# How thick must the polymer coat on an abrasive be?

**Lecturer:** Two equal spheres of radius $a$ in a liquid attract by dispersion forces. A polymer layer of thickness $\delta$ on each sphere stops them before the solid surfaces meet. We want the $\delta$ that keeps the attraction weaker than $m\,kT$, where $k$ is Boltzmann's constant, $T$ the temperature and $m$ a number we choose.

**Student:** You have left out charge on the particles.

**Lecturer:** By premise. The model contains dispersion attraction and hard-wall layers. Three more premises go with it: the attraction is a sum over pairs of volume elements, it has no retardation, and the layer has the same dispersion response as the liquid, so that it adds no attraction of its own. Energies are zero at infinite separation, and negative energy means attraction.

## Problem 1: Two flat faces

*Two half-spaces of the same solid, each with $n$ molecules per volume, face each other across a gap $h$. A pair at distance $s$ has energy $-C/s^6$, with $C>0$. Find the energy per area.*

**Student:** The liquid between them also has molecules. Where are they?

**Lecturer:** Inside $C$. It is the effective coefficient for solid and solid across the liquid, so it counts the excess over liquid in the same place. Start with one molecule at height $z$ above one half-space.

### Solution

**Student:** I cut the half-space into planes at distance $\zeta$ from the molecule, and each plane into rings of radius $\rho$. One plane gives

$$\int_0^\infty \frac{2\pi\rho\,d\rho}{(\zeta^2+\rho^2)^3}=\frac{\pi}{2\zeta^4}.$$

Then I add the planes from $\zeta=z$ to infinity:

$$u(z)=-nC\int_z^\infty\frac{\pi}{2\zeta^4}\,d\zeta=-\frac{\pi nC}{6z^3}.$$

**Lecturer:** Now the second half-space is a stack of such molecules, $n\,dz$ per area in each slice.

**Student:** So the energy per area is

$$W(h)=n\int_h^\infty u(z)\,dz=-\frac{\pi n^2C}{12h^2}=-\frac{A}{12\pi h^2},\qquad A=\pi^2n^2C.$$

**Lecturer:** $A$ is the Hamaker constant of the solid across the liquid. It is an energy, and it carries all the material information we need.

## Problem 2: From flat faces to spheres

*Use $W(h)$ to find the energy $V(h)$ of two equal spheres of radius $a$ whose surfaces are a distance $h\ll a$ apart at the closest point.*

**Student:** Spheres aren't flat. I object to using $W$ at all.

**Lecturer:** Then use it in small pieces. Derjaguin's approximation treats each ring around the line of centres as two facing flat elements, separated by the local gap $H$. It holds to leading order in $h/a$, and we'll test it against the sum over whole spheres in Problem 4.

### Solution

**Student:** At distance $\rho$ from the axis each surface has receded by $a-\sqrt{a^2-\rho^2}$, which is $\rho^2/(2a)$ for $\rho\ll a$. There are two surfaces, so

$$H=h+\frac{\rho^2}{a},\qquad 2\pi\rho\,d\rho=\pi a\,dH.$$

The energy is

$$V(h)=\int_0^\infty 2\pi\rho\,W(H)\,d\rho=\pi a\int_h^\infty W(H)\,dH=-\frac{Aa}{12h}.$$

But I integrated $\rho$ to infinity, and the sphere ends at $\rho=a$. That looks like cheating.

**Lecturer:** Work out how much comes from far away. What share of the integral has $H>Nh$?

**Student:** The integrand goes as $1/H^2$, so the share is

$$\frac{\int_{Nh}^\infty H^{-2}\,dH}{\int_h^\infty H^{-2}\,dH}=\frac1N .$$

**Lecturer:** And the gap reaches $Nh$ at which radius?

**Student:** At $\rho=\sqrt{(N-1)ah}$. Divided by $a$, that is $\sqrt{(N-1)h/a}$. For any fixed $N$ it goes to zero as $h/a$ does.

**Lecturer:** So you may choose $N$ as large as you like and still find all but a share $1/N$ of the integral in a region where the parabola describes the surface, provided $h/a$ is small enough. That is what permits the infinite limit.

## Problem 3: The hard wall and the minimum thickness

*Each sphere carries a layer of thickness $\delta\ll a$ that can be neither compressed nor penetrated. Find the depth of the van der Waals well and the condition that it is shallower than $m\,kT$.*

**Student:** The layer is $\delta$ thick, so the closest gap is $\delta$.

**Lecturer:** How many spheres carry a layer?

**Student:** Both. Then the closest gap is $2\delta$, because neither layer may enter the other.

### Solution

**Lecturer:** Write the whole potential before you look for its minimum.

**Student:** With $h$ measured between the bare solid surfaces,

$$V(h)=\begin{cases}+\infty, & h<2\delta,\\[2pt] -\dfrac{Aa}{12h}, & h\ge 2\delta.\end{cases}$$

In the allowed range $V$ rises towards zero as $h$ grows. The lowest point is therefore at contact of the layers, $h=2\delta$, and the depth is

$$D=\frac{Aa}{12\cdot2\delta}=\frac{Aa}{24\,\delta}.$$

Requiring $D<m\,kT$ gives

$$\boxed{\;\delta>\frac{Aa}{24\,m\,kT}\;}$$

**Lecturer:** Which way does it scale?

**Student:** The required thickness is proportional to the particle radius. Twice the radius needs twice the layer, at the same $A$, $m$ and $T$. I'd have expected one polymer to suit all sizes.

**Lecturer:** In this model it doesn't, because the attraction at a fixed gap grows with $a$. Now check your own premise. You assumed $\delta\ll a$. What does the threshold say about that ratio?

**Student:** At the threshold the gap is $h=2\delta$, so

$$\frac{h}{a}=\frac{2\delta}{a}=\frac{A}{12\,m\,kT}.$$

The radius has dropped out! A small ratio requires $A\ll12\,m\,kT$. I can't rescue the premise by choosing a bigger particle.

**Lecturer:** Right. Whether the threshold lies in the thin-gap range is decided by $A/(m\,kT)$ alone. So we need to know what happens when that number is not very small.

## Problem 4: What if the gap is not so small?

*Add the pair energies over two whole spheres. Show that the thickness from Problem 3 is sufficient at any gap, and find how the thin-gap energy is approached.*

**Student:** Six integrals. Is there a way round them?

**Lecturer:** Use spherical shells twice. A shell of radius $s$ around a point at distance $R>a$ from the centre of a sphere cuts that sphere in a cap. By the cosine rule the cap has area $\pi s\,[a^2-(R-s)^2]/R$, for $s$ between $R-a$ and $R+a$.

### Solution

**Student:** One molecule and one sphere then have the energy

$$u(R)=-\frac{\pi nC}{R}\int_{R-a}^{R+a}\frac{a^2-(R-s)^2}{s^5}\,ds .$$

The integral is

$$\left[\frac{R^2-a^2}{4s^4}-\frac{2R}{3s^3}+\frac1{2s^2}\right]_{R-a}^{R+a}=\frac{4a^3R}{3(R^2-a^2)^3},$$

so

$$u(R)=-\frac{4\pi nCa^3}{3(R^2-a^2)^3}.$$

**Lecturer:** Now put the second sphere's centre at distance $r=2a+h$ and use shells around the first centre.

**Student:** The same cap area appears, with $R$ as the shell radius:

$$V=-\frac{4Aa^3}{3r}\int_{r-a}^{r+a}\frac{R\,[a^2-(r-R)^2]}{(R^2-a^2)^3}\,dR .$$

I integrate by parts. The square bracket vanishes at both ends, which leaves

$$V=-\frac{2Aa^3}{3r}\int_{r-a}^{r+a}\frac{r-R}{(R^2-a^2)^2}\,dR .$$

**Lecturer:** The two parts of that integral are elementary:

$$\int_{r-a}^{r+a}\frac{R\,dR}{(R^2-a^2)^2}=\frac{2a}{r(r^2-4a^2)},$$

$$\int_{r-a}^{r+a}\frac{dR}{(R^2-a^2)^2}=\frac{1}{a(r^2-4a^2)}+\frac1{4a^3}\ln\frac{r^2-4a^2}{r^2}.$$

**Student:** Combining them, and splitting $8a^4/[r^2(r^2-4a^2)]$ into partial fractions, I get

$$V=-\frac A6\left[\frac{2a^2}{r^2-4a^2}+\frac{2a^2}{r^2}+\ln\frac{r^2-4a^2}{r^2}\right].$$

With $x=h/a$ this is $V=-\tfrac{A}{6}f(x)$, where

$$f(x)=\frac{2}{x(4+x)}+\frac{2}{(2+x)^2}+\ln\frac{x(4+x)}{(2+x)^2}.$$

**Lecturer:** That is Hamaker's formula for equal spheres. Is the deepest allowed point still at contact of the layers?

**Student:** I'd have to know the sign of the slope. Three terms, one of them a logarithm...

**Lecturer:** Set $w=4/(2+x)^2$, which lies between 0 and 1 and falls as the gap grows. Then

$$f=\frac{w}{2(1-w)}+\frac w2+\ln(1-w),\qquad \frac{df}{dw}=\frac{w^2}{2(1-w)^2}>0 .$$

**Student:** So $f$ falls steadily with the gap, and the well bottom stays at $h=2\delta$. Now the comparison. The thin-gap energy corresponds to $f=1/(2x)$. The first term of the full $f$ is smaller than that, because $4+x>4$. The other two are $w/2+\ln(1-w)$, and $\ln(1-w)<-w$, so their sum is below $-w/2$. Therefore

$$f(x)<\frac1{2x}\quad\text{for every }x>0 .$$

**Lecturer:** Say what that means for the layer.

**Student:** The thin-gap formula overstates the depth. If $\delta$ satisfies the boxed condition, the well between whole spheres is shallower than $m\,kT$ too, at any ratio $\delta/a$. The condition is sufficient. Is it still necessary?

**Lecturer:** Only to leading order in a small gap. Expand $f$ for small $x$: the first term is $1/(2x)-1/8$, the second $1/2$, the logarithm $\ln x$, each up to terms that vanish with $x$. Hence

$$f(x)=\frac1{2x}+\ln x+\frac38+\dots,\qquad \frac{f(x)}{1/(2x)}=1-2x\ln\frac1x+\frac{3x}4+\dots$$

**Student:** The ratio goes to 1, which confirms Problem 2. But the leading correction has a logarithm in it, so it fades more slowly than $x$ itself.

**Lecturer:** Which is why "much less than" deserves a number in each application. For whole spheres the minimum thickness follows from

$$f\!\left(\frac{2\delta}{a}\right)=\frac{6\,m\,kT}{A}.$$

Since $f$ falls steadily from infinity to zero, this has one solution, and every thicker layer passes.

## Problem 5: Zirconia with a comb copolymer

*A polishing slurry contains zirconia spheres of radius 60 nm at 298 K. A comb copolymer lies with its backbone on the surface and its side chains pointing into the liquid. The specification allows a well of depth $m\,kT$ with $m=$ 5. Find the minimum layer thickness from the boxed rule and from whole spheres. Judge a layer of 5 nm, and find the side-chain length that each minimum demands.*

**Student:** You haven't given me a Hamaker constant.

**Lecturer:** Take an assumed value, $A=$ 6 × 10⁻²⁰ J. The answers then belong to this model slurry. Treat the copolymer as a hard-wall layer, as before.

### Solution

**Student:** First the ratio of energies: $A/kT=$ 14.6. The boxed rule gives

$\delta_{\text{rule}}=Aa/(24\,m\,kT)=$ 7.29 nm.

The gap at contact is then $2\delta/a=$ 0.243 of the radius. Is that "much less"?

**Lecturer:** Let the whole-sphere equation decide. Its right-hand side is $6\,m\,kT/A=$ 2.06.

**Student:** Solving $f(x)$ equal to that number gives $x=$ 0.129, so

$\delta_{\text{spheres}}=xa/2=$ 3.87 nm.

The rule asks for 1.89 times as much! So it's wrong.

**Lecturer:** It is sufficient, as you proved, and here it is not sharp. Test the 5 nm layer both ways.

**Student:** The thin-gap depth $Aa/(24\delta)$ is 7.29 $kT$, which fails the specification. The whole-sphere depth $(A/6)f(2\delta/a)$ is 3.39 $kT$, which passes. I would have rejected a layer that works.

**Lecturer:** Within this model, yes. Failing the rule doesn't prove that the layer fails. Now vary the specification and watch the two answers.

| Allowed depth $m$ | Boxed rule, $\delta$ in nm | Whole spheres, $\delta$ in nm | Ratio |
|---:|---:|---:|---:|
| 2 | 18.2 | 6.92 | 2.64 |
| 5 | 7.29 | 3.87 | 1.89 |
| 10 | 3.65 | 2.35 | 1.55 |

**Student:** The ratio moves towards 1 as $m$ grows. That fits Problem 3: the gap ratio at the threshold is $A/(12\,m\,kT)$, so a larger $m$ brings the threshold closer to the thin-gap range.

Whole spheres need a thinner layer than the boxed rule at every allowed depth $m$ plotted here, with $a=$ 60 nm, $T=$ 298 K and $A=$ 6 × 10⁻²⁰ J held fixed, and the two curves draw together as $m$ grows. At the specified $m=$ 5, the 5 nm layer lies between them: thick enough for whole spheres, too thin for the rule.

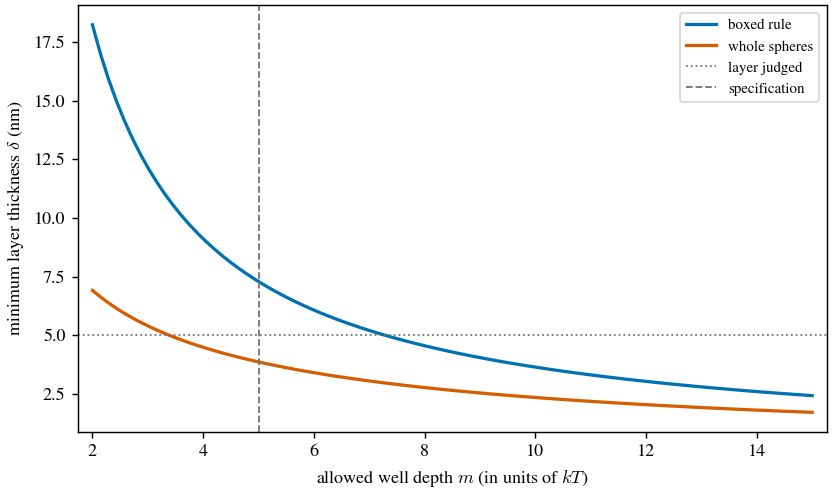

**Lecturer:** Last part: turn thickness into a comb. Assume that each repeat unit of a side chain adds 0.3 nm of contour length, and that the chains reach an assumed fraction 0.6 of their contour length. Neglect the thickness of the backbone.

**Student:** A side chain of $N$ units with unit length $b$ and extension fraction $\sigma$ gives $\delta=\sigma Nb$. So $N$ must be at least $\delta/(\sigma b)$, rounded up. The boxed rule demands 41 units per side chain, and whole spheres demand 22.

**Lecturer:** And which thickness do you specify?

**Student:** For the model slurry, 7.29 nm if I want the simple rule with its built-in margin. If I want the minimum itself, the whole-sphere equation sets it at 3.87 nm.